## Response of the holding current to changes in a shunted thyristor cell

A thin-film SOI thyristor stores a bit in its p-n-p-n body. A shunt of $R=$ 10 MΩ connects the p base to the cathode, in parallel with the emitter junction of the npn section. The model cell is at 300 K and has the assumed common-base gains $\alpha_n=$ 0.8 (npn) and $\alpha_p=$ 0.4 (pnp), and an assumed emitter saturation current $I_0=$ 1.0 × 10⁻¹⁶ A.

**Question.** How does the holding current $I_h$ respond, in sign and size, when one of these changes is made and all other parameters stay fixed?

1. $R$ is doubled.
2. $I_0$ is raised tenfold.
3. $\alpha_n$ is raised by 0.05.
4. $\alpha_p$ is raised by 0.05.
5. $\alpha_p$ is lowered to 0.15.

### The holding current

The holding point is defined here as the steady conducting state in which the centre junction has zero bias, so that its own leakage and injection currents vanish. The gains are taken as independent of current, and no gate current flows.

Let $I$ be the anode current, $I_s$ the shunt current and $I_E$ the current through the npn emitter junction. At the cathode, $I=I_E+I_s$. The current crossing the centre junction consists of the two collected fractions:

$$I=\alpha_p I+\alpha_n(I-I_s).$$

With $s=\alpha_n+\alpha_p-1$, this gives

$$I_h=\frac{\alpha_n I_s}{s},\qquad I_E=\frac{(1-\alpha_p)I_s}{s}.$$

Since $sI=\alpha_nI_s$, a state with positive $I$ and $I_s$ requires $s>0$.

For the resistive shunt, $I_s=V/R$, where $V$ is the forward voltage of the npn emitter junction. This voltage follows from the junction law $I_E=I_0(e^{x}-1)$, with $x=V/V_T$ and $V_T=k_BT/q$. Equating the two expressions for $I_E$ gives

$$\frac{e^x-1}{x}=\Lambda,\qquad \Lambda=\frac{V_T(1-\alpha_p)}{RI_0s}.$$

The left side equals $\int_0^1e^{xt}\,dt$. It rises from 1 without bound as $x$ rises from zero, so each $\Lambda>1$ fixes one positive $x$, and a larger $\Lambda$ means a larger voltage.

For the original cell, $V=$ 0.549 V, $I_s=$ 54.9 nA and $I_h=$ 219 nA.

### Prediction by reasoning

The holding current is $I_h=\alpha_nV/(Rs)$. Each change therefore acts directly through $\alpha_n/(Rs)$ and indirectly through $V$.

**Change 1.** At fixed voltage, doubling $R$ halves the shunt current and hence $I_h$. It also halves $\Lambda$, which lowers $V$. The holding current falls to less than half.

**Change 2.** The direct factor is 1. A larger $I_0$ lowers $\Lambda$, so the junction needs less voltage and the shunt takes less current. The holding current falls.

**Changes 3 and 4.** Both raise $s$ by the same amount. Raising $\alpha_p$ multiplies $I_h$ at fixed voltage by $s/s'$, where the prime marks the new value. Raising $\alpha_n$ multiplies it by $(\alpha_n'/\alpha_n)(s/s')$, because the shunted current $I_s$ would have been collected with the gain $\alpha_n$, so its loss now costs more. Raising $\alpha_p$ also reduces $1-\alpha_p$, which gives the smaller $\Lambda$ and the smaller $V$. Both changes lower $I_h$, and the change in $\alpha_p$ lowers it more.

**Change 5.** The gain sum becomes 0.950, which is below 1. The conducting state at the holding point disappears.

The size of the voltage effect follows by differentiating $\ln\Lambda=\ln[(e^x-1)/x]$:

$$\frac{d\ln V}{d\ln\Lambda}=\frac1\gamma,\qquad \gamma=\frac{x}{1-e^{-x}}-1.$$

Here $\gamma=$ 20.2. To first order in $\ln(\Lambda'/\Lambda)$, the direct factor is thus multiplied by $1+\ln(\Lambda'/\Lambda)/\gamma$.

### Calculation

Solving the equation for $x$ anew after each change gives the last two columns. The ratios refer to the original $I_h$.

| Change | Ratio at fixed $V$ | Ratio with first-order voltage shift | Calculated ratio | New $I_h$ (nA) |
|---|---:|---:|---:|---:|
| 1: $R$ doubled | 0.500 | 0.483 | 0.483 | 106 |
| 2: $I_0$ tenfold | 1 | 0.886 | 0.886 | 194 |
| 3: $\alpha_n$ raised | 0.850 | 0.841 | 0.841 | 184 |
| 4: $\alpha_p$ raised | 0.800 | 0.788 | 0.788 | 173 |

The first-order predictions agree with the calculated ratios to within 0.1 %. Change 5 has no entry: its equation $sI=\alpha_nI_s$ has no solution with both currents positive.

Doubling the shunt resistance thus lowers the holding current more than any of the other three changes in the table. For equal steps in gain, the pnp section gives the larger reduction.

Changes 3 and 4, the equal steps in gain, are extended here to a range of steps $\Delta\alpha$ of either sign, starting from $\alpha_n=$ 0.8 and $\alpha_p=$ 0.4. The other gain stays at its original value, with $R=$ 10 MΩ, $I_0=$ 1.0 × 10⁻¹⁶ A and a temperature of 300 K held fixed. The curve for $\alpha_p$ lies lower for positive steps and higher for negative ones, and both curves steepen as the gain sum falls towards 1.

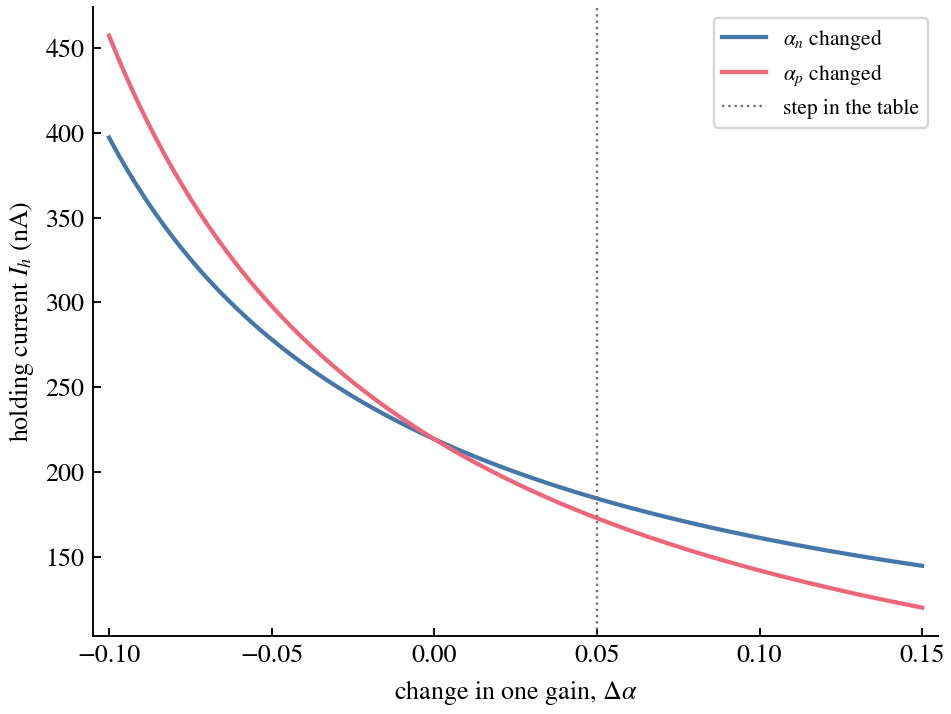

